# Readsorption and the dose law for ion-stimulated desorption

Argon ions that strike the steel wall of a process chamber can remove adsorbed carbon monoxide. If the removal cross sections follow a gamma distribution and nothing refills the emptied sites, the number of molecules released per ion falls at large dose as a power of the dose. We derive this law, mark the steps that rest on the assumption of no resupply, and then let CO from the residual gas stick to the emptied sites. The correction raises the number of molecules that the ions eject, lowers the net release into the gas, and puts a floor under the coverage.

## Premises and conventions

Ions of one energy and one angle of incidence arrive at a constant flux $J$, counted in ions per area and time. The dose after a time $t$ is $D=Jt$, in ions per area. A yield is a number of molecules per incident ion. A slope is a logarithmic derivative, $d\ln\eta/d\ln D$, which is the slope on a log–log plot of yield against dose.

The dose law rests on four premises.

1. **Independent sites.** The surface has $N_0$ sites per area. Each holds at most one molecule, and all are full at $D=0$. The ions neither create nor destroy sites, and molecules do not move between sites.
2. **One-hit removal.** Each site has a fixed cross section $\sigma$. During a dose $dD$, a molecule on that site is ejected into the gas with probability $\sigma\,dD$, whatever impacts came before. There is no other way to leave the surface.
3. **Gamma distribution.** The cross sections are distributed over the sites with shape $k>0$ and scale $c$, an area.
4. **No resupply.** A site that has been emptied stays empty.

The probability density in premise 3 is

$$f(\sigma)=\frac{\sigma^{k-1}e^{-\sigma/c}}{\Gamma(k)\,c^{k}},\tag{1}$$

and its mean is $kc$. Angle brackets denote an average over this density. We measure dose by the pure number $x=cD$. The substitution $v=\sigma(1+x)/c$ turns the two averages that we need into gamma-function integrals:

$$\langle e^{-\sigma D}\rangle=(1+x)^{-k},\qquad \langle\sigma e^{-\sigma D}\rangle=kc\,(1+x)^{-k-1}.\tag{2}$$

## The dose law, and where premise 4 enters

Let $\theta(\sigma,D)$ be the occupied fraction of the sites with cross section $\sigma$. The coverage of the whole surface is $\Theta=\langle\theta\rangle$. Premise 2 supplies a loss term, and premise 4 says that there is no gain term:

$$\frac{d\theta}{dD}=-\sigma\theta,\qquad \theta(\sigma,0)=1.\tag{3}$$

The solution is $\theta=e^{-\sigma D}$. Each class of sites contributes to the yield in proportion to $\sigma\theta$, so the yield is $N_0\langle\sigma\theta\rangle$. With a superscript $(0)$ for quantities without resupply, Eq. (2) gives

$$\Theta^{(0)}=(1+x)^{-k},\qquad \eta^{(0)}=\eta_0\,(1+x)^{-k-1},\qquad \eta_0=N_0kc.\tag{4}$$

This is the dose law. Its slope is

$$m^{(0)}=-(k+1)\,\frac{x}{1+x},\tag{5}$$

which tends to $-(k+1)$ at large dose.

Premise 4 enters through the missing gain term in Eq. (3). It also makes two different quantities equal. The **gross yield** $\eta_g=N_0\langle\sigma\theta\rangle$ counts the molecules that the ions eject. The **net yield** $\eta_n=-N_0\,d\Theta/dD$ counts the decrease of the adsorbed stock, which is the net gas load that the surface puts on the pumps. Equation (3) makes both equal to $\eta^{(0)}$. Once sites can refill, they need separate formulas.

The distribution of the survivors shows why the gross yield is sensitive to refilling. The product $f(\sigma)e^{-\sigma D}$ is again of gamma form, with the same shape and with the scale $c/(1+x)$. The molecules still on the surface therefore have the mean cross section $kc/(1+x)$. The emptied sites have the mean

$$\frac{\langle\sigma(1-e^{-\sigma D})\rangle}{\langle1-e^{-\sigma D}\rangle}=kc\,\frac{1-(1+x)^{-k-1}}{1-(1+x)^{-k}},$$

which tends to $kc$. At large dose, a molecule placed on a randomly chosen empty site thus contributes about $1+x$ times as much to the gross yield as an average survivor does.

## Letting the sites refill

We keep premises 1 to 3 and replace premise 4 by the following one.

**Resupply from the gas.** The surface faces a Maxwellian CO gas of temperature $T$, whose partial pressure $p$ is held constant. A molecule that strikes an empty site sticks with probability $s$, the same for all sites, and takes on the cross section of that site. A molecule that strikes a full site does not stick. There is no other source of adsorbed molecules.

Kinetic theory gives the flux of molecules of mass $M$ onto the wall as

$$\Phi=\frac{p}{\sqrt{2\pi Mk_{\mathrm B}T}},$$

where $k_{\mathrm B}$ is the Boltzmann constant. One site has the area $1/N_0$, so an empty site refills at the rate $1/\tau=s\Phi/N_0$. Dividing by $J$ converts this rate per time into a rate per dose, $b=1/(J\tau)$. Like $\sigma$, the quantity $b$ is an area. Its ratio to the scale $c$ is the parameter of the correction:

$$\varepsilon=\frac{b}{c}=\frac{s\Phi}{N_0cJ}.\tag{6}$$

At a fixed gas temperature and for a given surface, pressure and ion flux enter through the ratio $p/J$. The product $\varepsilon x=bD=t/\tau$ is the elapsed time in units of the refill time.

The site balance now has a gain term:

$$\frac{d\theta}{dD}=-\sigma\theta+b\,(1-\theta).\tag{7}$$

This equation is linear with constant coefficients. Its solution for an initially full layer is

$$\theta=\frac{b+\sigma e^{-(\sigma+b)D}}{\sigma+b}.\tag{8}$$

Each class of sites relaxes to the occupation $b/(\sigma+b)$. Sites with $\sigma\gg b$ end nearly empty, and sites with $\sigma\ll b$ stay nearly full.

### Net yield and coverage

Differentiating Eq. (8) gives $d\theta/dD=-\sigma e^{-(\sigma+b)D}$. The factor $e^{-bD}$ is the same for all sites and comes out of the average, so Eq. (2) gives

$$\eta_n=\eta_0\,e^{-\varepsilon x}(1+x)^{-k-1}.\tag{9}$$

The net yield is the dose law multiplied by $e^{-t/\tau}$. Integrating it over dose gives the coverage:

$$\Theta=1-kI(x),\qquad I(x)=\int_0^x e^{-\varepsilon y}(1+y)^{-k-1}\,dy.\tag{10}$$

In terms of the generalized exponential integral $E_\nu(z)=\int_1^\infty e^{-zv}v^{-\nu}\,dv$, the substitution $v=1+y$ gives

$$I(x)=e^{\varepsilon}\left[E_{k+1}(\varepsilon)-(1+x)^{-k}E_{k+1}\big(\varepsilon(1+x)\big)\right].\tag{11}$$

### Gross yield

Averaging Eq. (7) over the sites gives $\eta_g=\eta_n+N_0b\,(1-\Theta)$: the ejected molecules are the net loss plus those that the gas puts back. With $Y=\eta_g/\eta_0$, Eqs. (9) and (10) turn this into

$$Y=e^{-\varepsilon x}(1+x)^{-k-1}+\varepsilon I(x).\tag{12}$$

When we differentiate Eq. (12), the term that comes from the exponential cancels the term that comes from $I$. What remains is

$$\frac{dY}{dx}=-(k+1)\,e^{-\varepsilon x}(1+x)^{-k-2},\qquad Y(0)=1.\tag{13}$$

### The steady state

As $x\to\infty$, the second term of Eq. (11) vanishes. Integration by parts gives $kE_{k+1}(\varepsilon)=e^{-\varepsilon}-\varepsilon E_k(\varepsilon)$, so the coverage and the gross yield tend to

$$\Theta_\infty=\varepsilon e^{\varepsilon}E_k(\varepsilon),\qquad Y_\infty=\frac{\varepsilon}{k}\,(1-\Theta_\infty).\tag{14}$$

In unscaled terms the gross yield levels off at $s\Phi(1-\Theta_\infty)/J$. The ions then eject molecules at the rate at which the gas supplies them, and the net yield is zero.

## The first correction

Define the relative correction $\delta$ to the gross yield by $\eta_g=\eta^{(0)}(1+\delta)$, and write $Y^{(0)}=(1+x)^{-k-1}$. Integrate Eq. (13) once with $\varepsilon$ and once with $\varepsilon=0$, and subtract:

$$Y-Y^{(0)}=(k+1)\int_0^x\left(1-e^{-\varepsilon y}\right)(1+y)^{-k-2}\,dy.\tag{15}$$

The integrand is positive, so resupply raises the gross yield at every positive dose. To first order in $\varepsilon$ we replace $1-e^{-\varepsilon y}$ by $\varepsilon y$. Writing $y=(1+y)-1$ splits the integral into two powers, with the result

$$Y-Y^{(0)}\approx\varepsilon\left[\frac{1-(1+x)^{-k}}{k}-x\,(1+x)^{-k-1}\right].\tag{16}$$

Division by $Y^{(0)}$ gives the first correction to the dose law:

$$\boxed{\;\eta_g\approx\eta_0(1+x)^{-k-1}(1+\delta_1),\qquad \delta_1=\frac{\varepsilon}{k}\left[(1+x)^{k+1}-1-(k+1)x\right]\;}\tag{17}$$

At small dose, $\delta_1\approx\varepsilon(k+1)x^2/2$. The correction starts in second order of the dose because a site must first be emptied and then be refilled before it can contribute again. At large dose, $\delta_1\approx\varepsilon x^{k+1}/k$, because a nearly constant supply is being compared with a yield that falls as $x^{-k-1}$.

Let $x_d$ be the dose at which $\delta_1=1$, where the first correction doubles the gross yield. For small $\varepsilon$, the large-dose form gives

$$x_d\approx\left(\frac{k}{\varepsilon}\right)^{1/(k+1)},\qquad \frac{t_d}{\tau}=\varepsilon x_d\approx k^{1/(k+1)}\,\varepsilon^{k/(k+1)}.\tag{18}$$

The ratio $t_d/\tau$ goes to zero with $\varepsilon$. A treatment that is short compared with the refill time can therefore still have a gross yield far above the dose law. The net yield behaves differently: by Eq. (9), its first relative correction is $-\varepsilon x=-t/\tau$, which is negative and stays small as long as $t\ll\tau$.

### The error of the first correction

Comparing Eq. (15) with its first-order form shows that $\delta/\delta_1$ is a weighted mean:

$$\frac{\delta}{\delta_1}=\frac{\int_0^x g(\varepsilon y)\,w(y)\,dy}{\int_0^x w(y)\,dy},\qquad g(z)=\frac{1-e^{-z}}{z},\qquad w(y)=\frac{y}{(1+y)^{k+2}}.$$

Since $g(z)=\int_0^1e^{-zv}\,dv$, the function $g$ decreases with $z$ and lies between $1-z/2$ and 1. The mean therefore lies between $1-\varepsilon x/2$ and 1.

A second lower bound follows from the same form. Raising $x$ adds points at which $g$ is smaller than at all earlier points, so the mean falls steadily with dose. Its limit is $Y_\infty$ divided by the limit $\varepsilon/k$ of Eq. (16), and by Eq. (14) this equals $1-\Theta_\infty$. Together the bounds read

$$\delta_1\,\max\!\left(1-\frac{\varepsilon x}{2},\;1-\Theta_\infty\right)\le\delta\le\delta_1.\tag{19}$$

Equation (17) is thus an upper bound on the gross yield. If the steady coverage is small, $\delta_1$ is close to $\delta$ at every dose, including doses at which $\delta_1$ is far above 1.

### The slope

Multiplying Eq. (13) by $x/Y$ gives the slope of the gross yield, and Eq. (9) gives that of the net yield:

$$m_g=m^{(0)}\,\frac{e^{-\varepsilon x}}{1+\delta},\qquad m_n=m^{(0)}-\varepsilon x.\tag{20}$$

To first order, $m_g\approx m^{(0)}(1-\varepsilon x-\delta_1)$. The gross curve is flatter than the dose law, and the net curve is steeper.

For $\varepsilon>0$, the magnitude of $m_g$ stays below $k+1$, and it tends to zero at both small and large dose. The gross curve therefore has a steepest point, with a slope $m_{\min}$. If that slope is taken for the late slope $-(k+1)$, the inferred shape $k_{\mathrm{app}}=-m_{\min}-1$ is too small. A slope close to $-(k+1)$ requires a range of doses with $1\ll x\ll x_d$.

### The coverage

Expanding the exponential in Eq. (10) gives, for $k\ne1$ and $\varepsilon x\ll1$,

$$\Theta-\Theta^{(0)}\approx\varepsilon\left[\frac{k\left((1+x)^{1-k}-1\right)}{1-k}+(1+x)^{-k}-1\right].\tag{21}$$

For $k=1/2$, the relative correction reduces to $\varepsilon\,(\sqrt{1+x}-1)^2$.

For $k<1$, the bracket in Eq. (21) grows without limit, so the floor $\Theta_\infty$ has to be expanded separately. We write it as $\langle b/(\sigma+b)\rangle$ and substitute $\sigma=bv$:

$$\Theta_\infty=\frac{\varepsilon^k}{\Gamma(k)}\int_0^\infty\frac{v^{k-1}e^{-\varepsilon v}}{1+v}\,dv\approx\Gamma(1-k)\,\varepsilon^k\qquad(k<1,\ \varepsilon\to0).\tag{22}$$

The last step uses the beta integral $\int_0^\infty v^{k-1}(1+v)^{-1}dv=\Gamma(k)\Gamma(1-k)$. For $k=1/2$, the floor is close to $\sqrt{\pi\varepsilon}$, and halving it takes a reduction of $p/J$ by a factor of about four.

## Size of the correction for argon ions on a CO-covered wall

We represent the steel wall by a model surface with four assumed parameters, and we expose it to singly charged argon ions under given conditions. All results below belong to this model and are not measured properties of steel.

| Quantity | Value | Status |
|---|---|---|
| Site density $N_0$ | 5 × 10¹⁴ cm⁻² | assumed |
| Shape $k$ | 0.5 | assumed |
| Scale $c$ | 2 × 10⁻¹⁵ cm² | assumed |
| Sticking probability $s$ | 0.5 | assumed |
| Ion current density | 1 A/m² | given |
| CO partial pressure $p$ | 10⁻⁶ Pa | given |
| Gas temperature $T$ | 300 K | given |
| CO mass $M$ | 28 amu | given |

Dividing the current density by the elementary charge gives an ion flux of 6.24 × 10¹⁴ cm⁻² s⁻¹. One unit of $x$ then takes $1/(cJ)$ = 0.801 s, and the initial yield is $\eta_0$ = 0.500 molecules per ion.

The CO flux onto the wall is 2.87 × 10¹² cm⁻² s⁻¹, which gives a refill time $\tau$ = 348 s. Hence $b$ = 4.61 × 10⁻¹⁸ cm² and $\varepsilon$ = 0.00230. By Eq. (14), the coverage floor is $\Theta_\infty$ = 0.0806, and the gross yield levels off at 0.00212 molecules per ion. The small-$\varepsilon$ form in Eq. (22) gives 0.0851 for the floor.

### Yields

The next table compares the first correction $\delta_1$ from Eq. (17) with the full correction $\delta$ from Eqs. (11) and (12). Its last column is the factor $e^{-\varepsilon x}$ by which resupply changes the net yield.

| $x$ | Time (s) | $\eta^{(0)}$ | $\eta_g$ | $\delta_1$ | $\delta$ | $\eta_n/\eta^{(0)}$ |
|---|---|---|---|---|---|---|
| 1 | 0.801 | 0.177 | 0.177 | 0.00151 | 0.00151 | 0.998 |
| 10 | 8.01 | 0.0137 | 0.0150 | 0.0943 | 0.0940 | 0.977 |
| 100 | 80.1 | 4.93 × 10⁻⁴ | 0.00242 | 3.98 | 3.92 | 0.794 |
| 1000 | 801 | 1.58 × 10⁻⁵ | 0.00212 | 139 | 133 | 0.100 |

In every row, $\delta$ lies below $\delta_1$. By Eq. (19), the difference is at most 8.06 % of $\delta_1$ at any dose.

Solving Eq. (17) numerically shows that $\delta_1$ reaches 0.1 at $x$ = 10.3, after 8.29 s. It reaches 1 at $x_d$ = 41.9, for which the estimate in Eq. (18) gives 36.1. This doubling dose is 2.09 × 10¹⁶ ions per cm² and is delivered in 33.6 s, less than a tenth of the refill time.

At that same dose, the first corrections lower the net yield by 9.65 % and raise the coverage by 7.09 %. The assumption of no resupply thus costs a factor of two in the gross yield at a point where it changes each of the other two quantities by less than a tenth.

Compared with the dose law, the gross yield of Eq. (12) bends upward and the net yield of Eq. (9) bends downward, as the plot shows for $k$ = 0.5 and $\varepsilon$ = 0.00230. The three curves coincide at small dose, but the gross yield is already about twice the dose law at $x_d$ and then levels off at 0.00212 molecules per ion. The net yield stays close to the dose law for longer and has fallen below it by a factor of $e$ only at $t=\tau$, that is, at $x$ = 434.

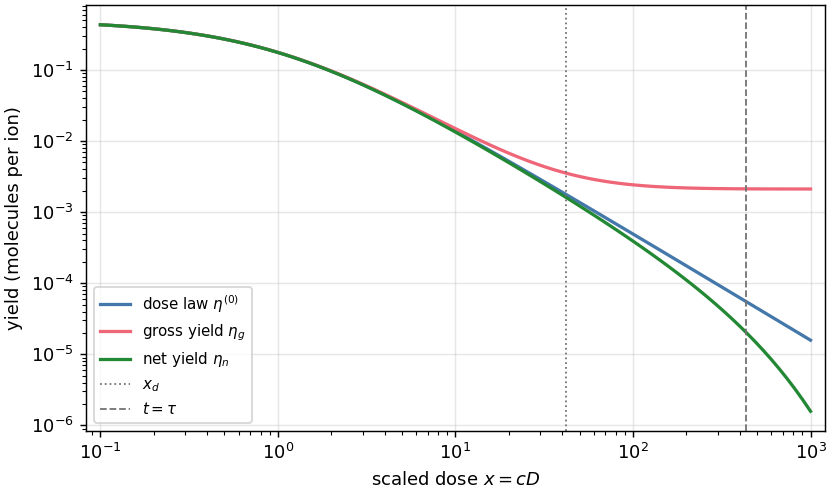

### Slopes and coverage

Equations (4), (5), (10) and (20) give the following values at the same doses.

| $x$ | $m^{(0)}$ | $m_g$ | $m_n$ | $\Theta^{(0)}$ | $\Theta$ |
|---|---|---|---|---|---|
| 1 | −0.750 | −0.747 | −0.752 | 0.707 | 0.707 |
| 10 | −1.36 | −1.22 | −1.39 | 0.302 | 0.305 |
| 100 | −1.49 | −0.240 | −1.72 | 0.0995 | 0.117 |
| 1000 | −1.50 | −0.00112 | −3.80 | 0.0316 | 0.0811 |

Without resupply, the late slope would be −1.5. Numerical minimization of $m_g$ puts the steepest point of the gross curve at $x$ = 7.7, with the slope −1.23. Reading the shape from this slope gives $k_{\mathrm{app}}$ = 0.23, less than half of the assumed value 0.5. The gross curve starts to flatten before the factor $x/(1+x)$ in Eq. (5) has come close enough to 1.

The net yield allows the shape to be recovered if $\tau$ is known. By Eq. (9), the product $\eta_n e^{t/\tau}$ follows the original dose law at every dose, with the late slope $-(k+1)$.

### Limits on the CO pressure

Suppose that the gross yield is to follow the dose law within a relative tolerance $\delta_{\mathrm{tol}}$ up to a dose $x_{\max}$. Since $\delta\le\delta_1$ and $\delta_1$ grows with dose, a sufficient condition is

$$\varepsilon\le\frac{k\,\delta_{\mathrm{tol}}}{(1+x_{\max})^{k+1}-1-(k+1)x_{\max}}.\tag{23}$$

For a tolerance of 0.1 up to $x_{\max}$ = 100, the model meets this condition at the given ion flux if the CO partial pressure is at most 2.51 × 10⁻⁸ Pa.

Suppose instead that the aim is to clean the wall to a coverage of 0.05. Equation (4) predicts that this takes $x$ = 399, or 320 s. With resupply, the coverage decreases toward the floor of 0.0806, which lies above the target, so no dose reaches it. The floor $\langle b/(\sigma+b)\rangle$ increases with $b$, and solving Eq. (14) for $\Theta_\infty$ equal to the target gives the limiting value $\varepsilon$ = 8.49 × 10⁻⁴. The target becomes reachable in a finite time if the CO partial pressure is brought below 3.69 × 10⁻⁷ Pa at the given ion flux, or if the ion current density is raised above 2.71 A/m² at the given pressure.